# Hard-soft fault pairing in an ageing corrected memory

The line to be annotated gives the hazard of a memory of $W$ words, each of $n$ bits with the check bits included, at age $t$:

$$\Lambda(t)=W\,n(n-1)\left[\,hst+h^2t+\tfrac12 s^2T\,\right].$$

Here $h$ and $s$ are the rates of hard and soft faults per bit, and $T$ is the scrub period. The notes use these premises.

- The code is single-error-correcting (SEC). A word fails at the first moment when two of its bits are wrong.
- Faults strike all bits independently, as Poisson processes with constant rates $h$ and $s$. Note 5 lets $h$ vary with age.
- A hard fault makes its bit count as wrong from then on, whatever value is stored. It is not repaired.
- A soft fault makes its bit wrong until the next scrub. A further soft hit on the same bit before that scrub changes nothing.
- Scrubs take no time and come at $T, 2T, 3T,\dots$. No other access rewrites a word.
- The hazard is the rate of first failure, given survival so far, averaged over one scrub period. The age $t$ is the middle of that period.

## Note 1, beside "$T/2$": how long a soft error stands

**Problem.** A bit has no hard fault. What is the probability, averaged over a scrub period, that it holds a soft error?

**Solution.** At a time $x$ after a scrub, the bit is right if no soft fault has struck during $x$. This has probability $e^{-sx}$, so the bit is wrong with probability $1-e^{-sx}$. The average is

$$\frac1T\int_0^T\left(1-e^{-sx}\right)dx=1-\frac{1-e^{-sT}}{sT}=\frac{sT}{2}-\frac{(sT)^2}{6}+\dots$$

The leading term is $sT/2$. The exposure since the last scrub grows from $0$ to $T$ during the period, and its mean over the period is $T/2$.

A hard fault has no such reset. The probability that a bit has one at age $t$ is $1-e^{-ht}$, with leading term $ht$. The two kinds of fault therefore enter with different clocks, the age for hard faults and half the scrub period for soft ones.

## Note 2, beside "$n(n-1)$": an old fault meets a new one

**Problem.** Find the hazard of one word to second order in the rates. Explain why the factor is $n(n-1)$ and not $n(n-1)/2$, and find which term the annotated line leaves out.

**Solution.** A failure needs a bit $i$ that is already wrong and a different bit $j$ that becomes wrong now. The roles differ, so the pair is ordered. There are $n$ choices for $i$ and then $n-1$ for $j$.

At a time $x$ after the last scrub the age is $t-T/2+x$. To first order, bit $i$ is wrong with probability $h(t-T/2+x)+sx$. Bit $j$ is struck at the rate $h+s$, since either kind of fault completes the pair. The average over the period is

$$\lambda(t)=n(n-1)\,\frac{h+s}{T}\int_0^T\left[h\left(t-\tfrac T2+x\right)+sx\right]dx=n(n-1)(h+s)\left(ht+\tfrac12 sT\right).$$

The product has four terms:

| Old fault | New fault | Term in the bracket |
|---|---|---|
| hard | soft | $hst$ |
| hard | hard | $h^2t$ |
| soft | soft | $s^2T/2$ |
| soft | hard | $hsT/2$ |

The last term is $T/(2t)$ times the first. For $T\ll t$ it is dropped, and the bracket of the annotated line remains. Since the kept bracket contains $hst$, the dropped part is less than the fraction $T/(2t)$ of what is kept.

The factor $n(n-1)/2$ belongs to probabilities, where unordered pairs are counted. Two hard faults are present at age $t$ with probability $\tfrac12n(n-1)(ht)^2$ to leading order. The derivative with respect to $t$ is $n(n-1)h^2t$, which agrees with the table. Two soft faults fall into one period with probability $\tfrac12n(n-1)(sT)^2$. Division by $T$ gives $n(n-1)s^2T/2$, and this agrees too. The $\tfrac12$ that stays in the soft-soft term is thus the mean exposure of Note 1, seen from the other side.

## Note 3, beside "hazard": following a word from scrub to scrub

**Problem.** Note 2 used the fault probabilities of single bits and did not ask whether the word had survived until then. Show, by following surviving words through $m$ scrubs, that this leaves the second order unchanged.

**Solution.** Just after a scrub, a surviving word is either clean or has one hard fault. Let $q=e^{-(h+s)T}$ be the probability that a given bit is not struck during a period. Three transitions keep the word alive.

- *Clean to clean.* Either no bit is struck, or one bit is struck by soft faults alone. The latter has probability $e^{-hT}(1-e^{-sT})=e^{-hT}-q$ for a given bit. Hence
$$a=q^n+n\,q^{n-1}\left(e^{-hT}-q\right).$$
- *Clean to one hard fault.* One bit receives a hard fault, with or without soft hits, and the others are not struck:
$$b=n\,q^{n-1}\left(1-e^{-hT}\right).$$
- *One hard fault to one hard fault.* The other $n-1$ bits are not struck:
$$c=q^{n-1}.$$

After $m$ periods the word is clean with probability $a^m$. It has one hard fault with probability $b\sum_{k=0}^{m-1}a^kc^{m-1-k}$, where $k$ counts the periods spent clean. For $a\neq c$ the geometric sum gives the survival probability

$$R_m=a^m+b\,\frac{a^m-c^m}{a-c}.$$

No approximation has been made so far. Now expand in the rates. A clean word fails within a period if two or more bits are struck:

$$1-a-b=\tfrac12n(n-1)(h+s)^2T^2+\dots$$

A word with one hard fault fails within a period with probability $1-c=(n-1)(h+s)T+\dots$. After $k$ periods, the word is clean with probability $1+\dots$ and has one hard fault with probability $nhkT+\dots$. The failures of all periods add up to

$$1-R_m=\sum_{k=0}^{m-1}\left[\tfrac12n(n-1)(h+s)^2T^2+n(n-1)h(h+s)kT^2\right]+\dots$$

With $\sum k=m(m-1)/2$ and $t=mT$ this becomes

$$1-R_m=\tfrac12n(n-1)(h+s)\left[ht^2+sTt\right]+\dots$$

The increase from $t-T/2$ to $t+T/2$, divided by $T$, is $n(n-1)(h+s)(ht+sT/2)$. This is the result of Note 2. The condition of survival divides the failure rate by $R_m$, which differs from 1 in second order, so it changes the hazard in fourth order at the earliest.

## Note 4, beside "sparse": which faults must be few

**Problem.** Scrubbing clears soft faults after at most $T$. Is it then enough that few soft faults strike a word during $T$? Study the limit $T\to0$, in which soft errors vanish at once.

**Solution.** In this limit a clean word can acquire one hard fault, at the rate $nh$. A word with one hard fault fails at the rate

$$\kappa=(n-1)(h+s).$$

Let $p_0$ and $p_1$ be the probabilities that the word is clean, or alive with one hard fault. Then

$$\dot p_0=-nh\,p_0,\qquad \dot p_1=nh\,p_0-\kappa p_1 .$$

The share of the survivors that have a hard fault is $r=p_1/(p_0+p_1)$, and the hazard is $\kappa r$. Since $p_0+p_1$ falls at the rate $\kappa p_1$, the quotient rule gives

$$\dot r=nh(1-r)-\kappa r+\kappa r^2=(1-r)(nh-\kappa r),\qquad r(0)=0.$$

Two bounds follow. First, $\dot r\le nh$, so $r\le nht$. Secondly, $\dot r\ge nh-(nh+\kappa)r$, and integration gives

$$r\ \ge\ nh\,\frac{1-e^{-(nh+\kappa)t}}{nh+\kappa}\ \ge\ nht\left[1-\tfrac12(nh+\kappa)t\right].$$

The hazard $\kappa r$ thus lies below the linear law $n(n-1)h(h+s)t$, by at most the fraction

$$\delta=\tfrac12(nh+\kappa)t .$$

The condition for the linear law is $\delta\ll1$. It contains $(n-1)st$, the number of soft hits that the other bits receive over the whole *age*. A small $nsT$ does not suffice. The reason lies in the words that have a hard fault: the next soft hit on another bit removes such a word from the survivors, however soon a scrub would have come.

The opposite case shows what replaces the linear growth. For $\kappa>nh$ the share $r$ rises towards $nh/\kappa$, where $\dot r=0$. The hazard $\kappa r$ then levels off at $nh$, the rate at which a clean word acquires its first hard fault.

## Note 5, beside "$ht$": wear-out with a rising rate

**Problem.** Let the hard-fault rate grow with age, so that the expected number of hard faults per bit up to age $u$ is

$$H(u)=ht\left(\frac ut\right)^{\beta},\qquad \beta\ge1 .$$

Here $t$ is a fixed age of interest and $h=H(t)/t$ is the mean rate up to it. How do the three terms change at age $t$, and how does the accumulated hazard change?

**Solution.** The derivation of Note 2 needs two separate quantities. The old hard fault enters through the accumulated $H(t)=ht$. The new one enters through the present rate $H'(t)=\beta h$. For $\beta T\ll t$ the hazard of a word becomes

$$\lambda(t)=n(n-1)\left[hst+\beta h^2t+\tfrac12s^2T\right].$$

The hard-soft term depends on the mean rate alone. The hard-hard term is multiplied by $\beta$.

The accumulated hazard behaves differently. With

$$\int_0^tH\,du=\frac{ht^2}{\beta+1},\qquad \int_0^tH'H\,du=\frac{(ht)^2}{2}$$

it is

$$\int_0^t\lambda\,du=n(n-1)\left[\frac{hst^2}{\beta+1}+\frac{h^2t^2}{2}+\frac{s^2Tt}{2}\right].$$

For a given number of hard faults at age $t$, a larger $\beta$ means that they came later and have waited for a soft partner for less time. For $\beta=1$ both results return to constant $h$.

## Note 6, beside "$W$": from the word to the memory

**Problem.** The memory fails when its first word fails. Find its hazard, its failure probability up to age $t$, and the age at which hard faults take over from soft-soft pairs. Take constant $h$.

**Solution.** The words are independent, so the memory survives with probability $R^W$, where $R$ is the survival probability of a word. The hazard is

$$-\frac{d}{dt}\ln R^W=W\left(-\frac{d}{dt}\ln R\right)=W\lambda .$$

This is the factor $W$ of the annotated line. The sparseness condition of Note 4 concerns one word and does not contain $W$. The memory as a whole may hold many hard faults while the law still applies.

Integration of the hazard gives

$$M(t)=\tfrac12Wn(n-1)\left[h(h+s)t^2+s^2Tt\right],\qquad P(t)=1-e^{-M(t)} .$$

The term dropped in Note 2 would add $hsTt$ to this bracket, which is the fraction $T/t$ of its part $hst^2$.

The terms with a hard fault equal the soft-soft term when $h(h+s)t=s^2T/2$, that is, at the age

$$t_\times=\frac{s^2T}{2h(h+s)} .$$

The premise $T\ll t$ holds at this age if $h(h+s)\ll s^2$, hence if $h\ll s$. Before $t_\times$ a shorter scrub period acts on the larger part of the hazard. After $t_\times$ it acts on the smaller part.

Finally, let $p$ be a permitted failure probability. It is reached when $M=\ln\frac1{1-p}$. With

$$C=\frac{2}{Wn(n-1)}\ln\frac1{1-p}$$

the positive root of $h(h+s)t^2+s^2Tt=C$ is

$$t_p=\frac{-s^2T+\sqrt{s^4T^2+4h(h+s)C}}{2h(h+s)} .$$

## Note 7, beside the whole line: a stacked memory

**Problem.** A model stack has 8 dies with 10⁸ words each, and each word has 72 bits. Wear-out strikes isolated single cells, so that no fault takes out a row, a column or a connection between dies. The assumed rates per bit are $h=$ 2 × 10⁻¹⁷ per second and $s=$ 10⁻¹⁵ per second, equal in all dies. The scrub period is 10⁵ s and the age is 10⁸ s.

(a) Is the law applicable?
(b) Find the hazard and its three parts.
(c) Find the failure probability so far, and the age at which it reaches 0.01.
(d) What does scrubbing ten times as often achieve?
(e) What changes if the same number of hard faults arose from wear-out with an assumed exponent $\beta=$ 3?

**Solution.** *(a)* Isolated cell faults meet the premise of independent bits. With equal rates in all dies, every pair of cells in a word contributes equally, so it does not matter whether a word lies in one die or is spread over several.

The dropped soft-then-hard term is the fraction $T/(2t)=$ 5.00 × 10⁻⁴ of the hard-soft term. The sparseness measure of Note 4 is $\delta=$ 3.69 × 10⁻⁶. Both are small, and the law applies. The stack as a whole is expected to hold $Wnht=$ 115 hard faults at this age, which shows that sparse words do not require a faultless memory.

*(b)* The number of words is $W=$ 8.00 × 10⁸. The parts of the hazard are:

| Pair | Expression | Hazard per second |
|---|---|---|
| hard-soft | $Wn(n-1)hst$ | 8.18 × 10⁻¹² |
| hard-hard | $Wn(n-1)h^2t$ | 1.64 × 10⁻¹³ |
| soft-soft | $Wn(n-1)s^2T/2$ | 2.04 × 10⁻¹³ |
| sum | $\Lambda$ | 8.55 × 10⁻¹² |

The hard-soft pairs supply 95.7 percent of the sum. An estimate from soft-soft pairs alone would be too low by a factor of 41.8. The takeover happened at $t_\times=$ 2.45 × 10⁶ s, long before the present age. At that moment $T/(2t_\times)$ was 0.0204, so the premise $T\ll t$ held there as well.

The hazard of the stack and its three parts are plotted against the age $t$, with the scrub period fixed at $T=$ 10⁵ s and the rates at $h=$ 2 × 10⁻¹⁷ and $s=$ 10⁻¹⁵ per second. The soft-soft part is constant and supplies most of the sum at first, while both parts with an old hard fault grow in proportion to age. The hard-soft line crosses the soft-soft line close to $t_\times$, and well beyond this age the sum runs just above the hard-soft line.

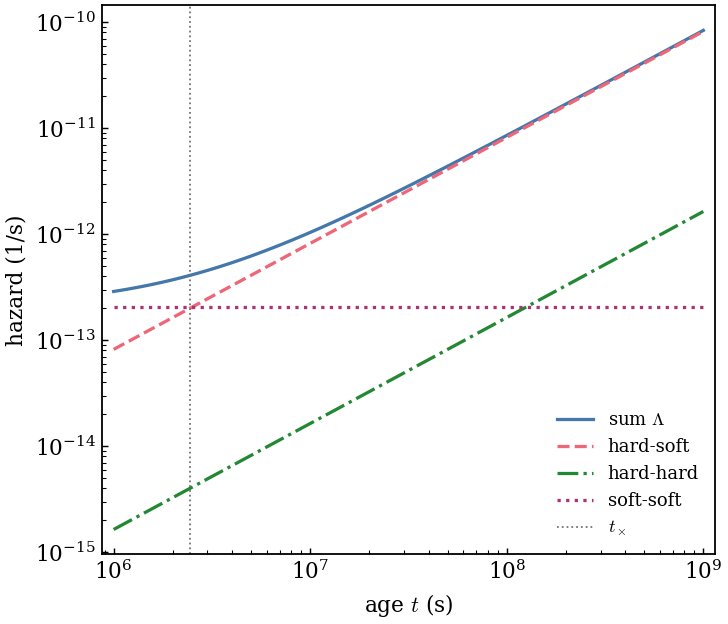

*(c)* The accumulated hazard is $M=$ 4.38 × 10⁻⁴, and the failure probability is $P=$ 4.37 × 10⁻⁴. The permitted value 0.01 is reached at the age $t_p=$ 4.88 × 10⁸ s. There $\delta$, which is proportional to age, has grown to 1.80 × 10⁻⁵, and the law still applies.

*(d)* A scrub period of $T/10$ reduces the soft-soft part to a tenth and leaves the other two parts as they are. The hazard falls from 8.55 × 10⁻¹² to 8.36 × 10⁻¹² per second, a reduction of 2.15 percent. Even $T\to0$ leaves the hazard $Wn(n-1)h(h+s)t=$ 8.34 × 10⁻¹² per second. Scrubbing rewrites a word, but it does not remove the hard fault that waits there for a partner.

*(e)* By Note 5, the hard-hard part is multiplied by $\beta$. The present hazard rises to 8.87 × 10⁻¹² per second. The accumulated hazard falls to 2.33 × 10⁻⁴, because the hard faults came later. The two memories hold the same expected number of hard faults today, yet the one with rising wear-out has had the smaller chance of failing so far and has the larger hazard now.